# Stable-law angular distribution in screened multiple scattering

## Statement

An ion with atomic number $Z_1$, mass $M_1$ and energy $E$ crosses a layer of thickness $x$ containing $N$ atoms per volume, each with atomic number $Z_2$ and mass $M_2$. The premises are:

1. The atoms are placed at random, so the number of collisions in any class is Poisson distributed and the deflections are independent.
2. The azimuth of each deflection is uniformly distributed.
3. Laboratory angles are treated as small. They add as vectors in a plane, which is taken as unbounded, and the path length equals $x$.
4. The energy $E$ is constant across the layer.
5. The cross section has the screened scaling form of Problem 1, with $f(\eta)=\lambda\eta^{1-2m}$ for all $\eta>0$, where $\lambda>0$ and $0<m<1$.

Here $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge, and $a$ is the screening length. The reduced thickness and the reduced laboratory angle are

$$\tau=\pi a^2Nx,\qquad \alpha=\frac{aE\varphi}{2Z_1Z_2e^2}.$$

Let $F(\tau,\alpha)$ be the probability density per area in the plane of the reduced angle vector, so that $\int_0^\infty F\,2\pi\alpha\,d\alpha=1$. Its Hankel transform is

$$\hat F(\tau,z)=\int_0^\infty F\,J_0(z\alpha)\,2\pi\alpha\,d\alpha=e^{-\tau Bz^{2m}},\qquad B=\frac{\lambda\,\Gamma(1-m)}{m\,2^{1+2m}\,\Gamma(1+m)}.$$

This is an isotropic stable law of index $2m$. Its width in $\alpha$ is proportional to $\tau^{1/(2m)}$. Problems 1 to 4 prove the statement, Problem 5 gives the fraction of ions inside a cone, and Problem 6 applies the law to germanium.

## Problem 1: the reduced laboratory angle

The screened cross section is

$$d\sigma=\pi a^2 f(t^{1/2})\,\frac{dt}{2t^{3/2}},\qquad t^{1/2}=\epsilon\sin\frac{\theta}{2},\qquad \epsilon=\frac{aM_2E}{(M_1+M_2)Z_1Z_2e^2},$$

where $\theta$ is the centre-of-mass angle. Express it through the laboratory angle $\varphi$ at small angles.

### Solution

**Result.** The masses cancel, and

$$d\sigma=\pi a^2 f(\alpha)\,\frac{d\alpha}{\alpha^2}.$$

**Proof.** Put $t=\eta^2$. Then $dt=2\eta\,d\eta$, and $dt/(2t^{3/2})=d\eta/\eta^2$.

For an elastic collision with an atom at rest,

$$\tan\varphi=\frac{\sin\theta}{\cos\theta+M_1/M_2}.$$

To first order in $\theta$ this gives $\varphi=M_2\theta/(M_1+M_2)$. To the same order $\eta=\epsilon\theta/2$, hence

$$\eta=\frac12\,\frac{aM_2E}{(M_1+M_2)Z_1Z_2e^2}\,\frac{M_1+M_2}{M_2}\,\varphi=\frac{aE\varphi}{2Z_1Z_2e^2}=\alpha.$$

## Problem 2: from single collisions to the layer

Find the Hankel transform of the distribution behind the layer for the power-law $f$.

### Solution

**Result.**

$$\hat F(\tau,z)=e^{-\tau\Delta(z)},\qquad \Delta(z)=\int_0^\infty\frac{f(\alpha)}{\alpha^2}\,[1-J_0(z\alpha)]\,d\alpha.$$

**Proof.** First keep the collisions with $\alpha\ge\delta>0$. Their mean number is finite:

$$\mu=\tau\int_\delta^\infty\frac{f(\alpha)}{\alpha^2}\,d\alpha.$$

For a wave vector of length $z$ in the angle plane, the azimuthal average of the phase factor of one deflection is

$$\frac1{2\pi}\int_0^{2\pi}e^{iz\alpha\cos\psi}\,d\psi=J_0(z\alpha).$$

Let $q$ be the mean of $J_0(z\alpha)$ over the retained collisions. Independent deflections multiply their phase factors, so the Poisson average is

$$\sum_{n=0}^\infty e^{-\mu}\frac{\mu^n}{n!}\,q^n=e^{-\mu(1-q)}.$$

The exponent equals $-\tau\int_\delta^\infty f\alpha^{-2}[1-J_0(z\alpha)]\,d\alpha$.

Now let $\delta\to0$. Near zero $1-J_0(z\alpha)$ behaves as $z^2\alpha^2/4$, so the integrand behaves as $\alpha^{1-2m}$, which is integrable for $m<1$. At large $\alpha$ it is bounded by a multiple of $\alpha^{-1-2m}$, which is integrable for $m>0$. The limit therefore exists, although $\mu$ itself diverges.

## Problem 3: the constant $B$

Evaluate $\Delta(z)$ for $f(\alpha)=\lambda\alpha^{1-2m}$.

### Solution

**Result.** $\Delta(z)=Bz^{2m}$, with the $B$ of the statement.

**Proof.** The substitution $u=z\alpha$ gives

$$\Delta(z)=\lambda z^{2m}\int_0^\infty u^{-1-2m}[1-J_0(u)]\,du.$$

Integrate by parts, using $J_0'=-J_1$. The boundary term $-u^{-2m}[1-J_0(u)]/(2m)$ vanishes at both ends for $0<m<1$, leaving

$$\Delta(z)=\frac{\lambda z^{2m}}{2m}\int_0^\infty u^{-2m}J_1(u)\,du.$$

Weber's integral, valid for $-1-\nu<\rho<1/2$, reads

$$\int_0^\infty u^\rho J_\nu(u)\,du=2^\rho\,\frac{\Gamma\!\left(\frac{1+\nu+\rho}{2}\right)}{\Gamma\!\left(\frac{1+\nu-\rho}{2}\right)}.$$

With $\nu=1$ and $\rho=-2m$ it equals $2^{-2m}\Gamma(1-m)/\Gamma(1+m)$. Multiplication by $\lambda/(2m)$ gives $B$.

## Problem 4: scaling, stability and width

Show that all thicknesses share one profile, that the law is stable, and that its width can be defined by half height but not by a variance.

### Solution

**Result.**

$$F(\tau,\alpha)=(\tau B)^{-1/m}\,G_m(s),\qquad s=\frac{\alpha}{(\tau B)^{1/(2m)}},$$

$$G_m(s)=\frac1{2\pi}\int_0^\infty u\,J_0(us)\,e^{-u^{2m}}\,du,\qquad G_m(0)=\frac{\Gamma(1/m)}{4\pi m}.$$

The profile $G_m$ is positive and strictly decreasing, and the second moment of $\alpha$ is infinite.

**Proof of scaling.** The inverse Hankel transform is

$$F=\frac1{2\pi}\int_0^\infty z\,J_0(z\alpha)\,e^{-\tau Bz^{2m}}\,dz.$$

Put $z=u(\tau B)^{-1/(2m)}$. The factor $z\,dz$ supplies $(\tau B)^{-1/m}$, and the argument of $J_0$ becomes $us$. At $s=0$ the substitution $y=u^{2m}$ turns the integral into a gamma function.

**Proof of stability.** Two successive layers with reduced thicknesses $\tau_1$ and $\tau_2$ multiply their transforms:

$$e^{-\tau_1Bz^{2m}}\,e^{-\tau_2Bz^{2m}}=e^{-(\tau_1+\tau_2)Bz^{2m}}.$$

The sum of the two deflections thus has the same profile with a new scale, which is the defining property of a stable law.

**Proof of monotonicity.** For $0<m<1$ the function $e^{-y^m}$ is completely monotone in $y>0$. By Bernstein's theorem it is an average of $e^{-py}$ over a probability measure on $p>0$. Set $y=u^2$. The inverse transform of $e^{-pu^2}$ is $e^{-s^2/(4p)}/(4\pi p)$, which is positive and strictly decreasing in $s$. The average $G_m$ inherits both properties and tends to zero at large $s$. Hence one value $s_h$ satisfies $G_m(s_h)=G_m(0)/2$, and the half-height angle is $\alpha_h=s_h(\tau B)^{1/(2m)}$.

**Proof of the infinite variance.** Averaging $1-\cos y\le y^2/2$ over the azimuth gives $1-J_0(z\alpha)\le z^2\alpha^2/4$. A finite $\langle\alpha^2\rangle$ would therefore require

$$\frac{1-\hat F(\tau,z)}{z^2}\le\frac{\langle\alpha^2\rangle}{4}.$$

The left side behaves as $\tau Bz^{2m-2}$ when $z\to0$ and diverges for $m<1$, a contradiction.

## Problem 5: the fraction of ions inside a cone

Find the probability $P_m(s)$ that the scaled angle is below $s$, and evaluate it in closed form for $m=1/2$.

### Solution

**Result.**

$$P_m(s)=s\int_0^\infty J_1(us)\,e^{-u^{2m}}\,du,\qquad P_{1/2}(s)=1-\frac1{\sqrt{1+s^2}}.$$

**Proof.** By definition $P_m(s)=\int_0^s2\pi s'G_m(s')\,ds'$. The orders of integration may be exchanged because $ue^{-u^{2m}}$ is integrable and $s$ is finite. The identity $\int_0^s s'J_0(us')\,ds'=sJ_1(us)/u$ then gives the first formula.

For $m=1/2$ start from the Lipschitz integral

$$\int_0^\infty e^{-pu}J_0(us)\,du=(p^2+s^2)^{-1/2},\qquad p>0.$$

Taking $-d/dp$ at $p=1$ gives $2\pi G_{1/2}(s)=(1+s^2)^{-3/2}$. Integration with weight $s$ gives $P_{1/2}$. The half-height value is $s_h=\sqrt{2^{2/3}-1}$, and half of the ions lie below $s=\sqrt3$. Since $B=\lambda$ at $m=1/2$, both angles grow linearly with $\tau$.

## Problem 6: 100 keV Ge through 4 nm Ge

Find the half-height angle and the median angle for Ge ions of 100 keV behind a model germanium layer of 4 nm with randomly placed atoms. The assumed parameters are an atomic density of 4.4 × 10²² cm$^{-3}$, an exponent $m=1/3$ and a prefactor $\lambda=$ 1.3. The screening length is assumed to have the form

$$a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

with $a_0$ the Bohr radius and $Z_1=Z_2=$ 32.

### Solution

**Result.** In this model the half-height angle is 1.72 degrees and the median angle is 12.2 degrees, both measured from the incident direction.

**Proof.** For $m=1/3$ the law and its scale are

$$\hat F=e^{-\tau Bz^{2/3}},\qquad \alpha_s=(\tau B)^{3/2}.$$

The substitution $u=w^3$ turns the profile and the enclosed fraction into

$$2\pi G_{1/3}(s)=3\int_0^\infty w^5J_0(sw^3)\,e^{-w^2}\,dw,$$

$$P_{1/3}(s)=3s\int_0^\infty w^2J_1(sw^3)\,e^{-w^2}\,dw.$$

At $s=0$ the first integral gives $2\pi G_{1/3}(0)=3$. The half-height value $s_h$ therefore solves $2\pi G_{1/3}(s_h)=3/2$, and the median value $s_{50}$ solves $P_{1/3}(s_{50})=1/2$. Scaled angles become laboratory angles through

$$\varphi=s\,\alpha_s\,\frac{2Z_1Z_2e^2}{aE}.$$

| Quantity | Value |
|---|---|
| Screening length $a$ | 0.0104 nm |
| Reduced thickness $\tau$ | 0.0602 |
| Constant $B$ | 1.86 |
| Scale $\alpha_s$ | 0.0376 |
| Laboratory angle at $\alpha=1$ | 2.83 rad |
| Half-height value $s_h$ | 0.283 |
| Median value $s_{50}$ | 2.00 |
| Half-height angle | 0.0301 rad |
| Median angle | 0.213 rad |

The cone bounded by the half-height angle contains a fraction $P_{1/3}(s_h)=$ 0.0823 of the ions. The median angle is larger than the half-height angle.

The step from the half-height angle to the median angle is illustrated by the relative profile $G_{1/3}(s)/G_{1/3}(0)$ and the enclosed fraction $P_{1/3}(s)$, plotted against the scaled angle $s$ at fixed $m=1/3$. The profile has fallen to one half at $s_h=$ 0.283, where the enclosed fraction is still small; that fraction reaches one half only at $s_{50}=$ 2.00, far out in the tail of the profile.

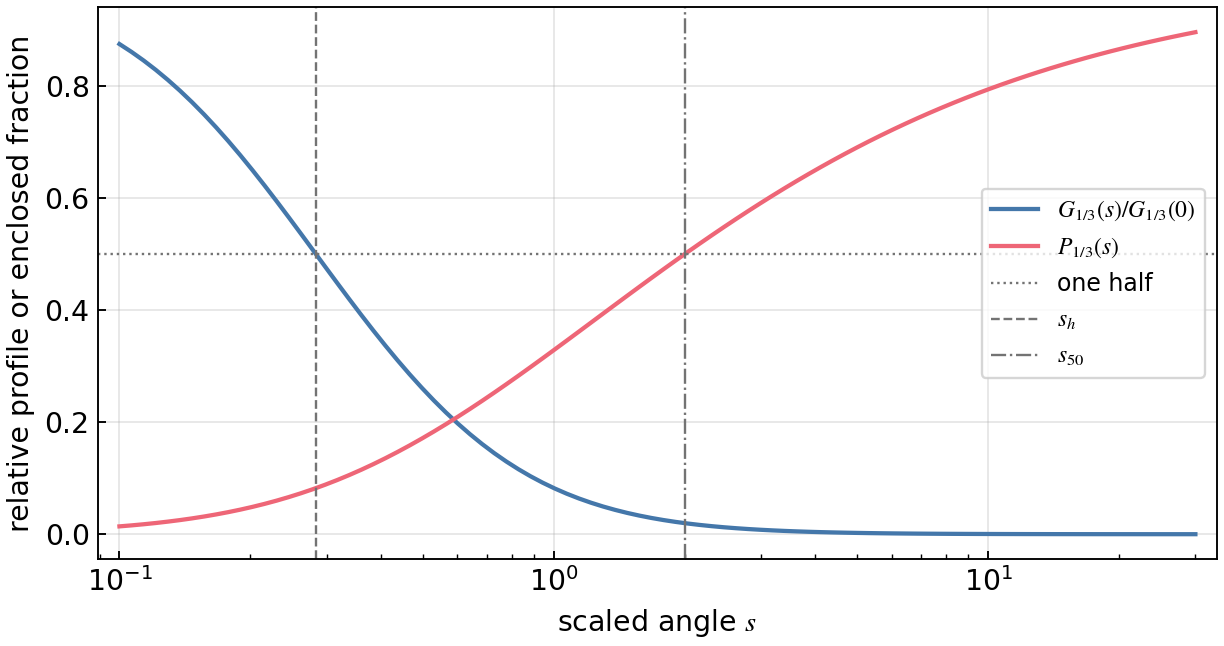

Doubling the thickness at fixed energy multiplies both angles by $2^{3/2}$, that is by 2.83, because $\alpha_s\propto\tau^{3/2}$. Halving the energy at fixed thickness doubles both angles, because $\tau$ does not contain $E$ and $\varphi\propto\alpha/E$.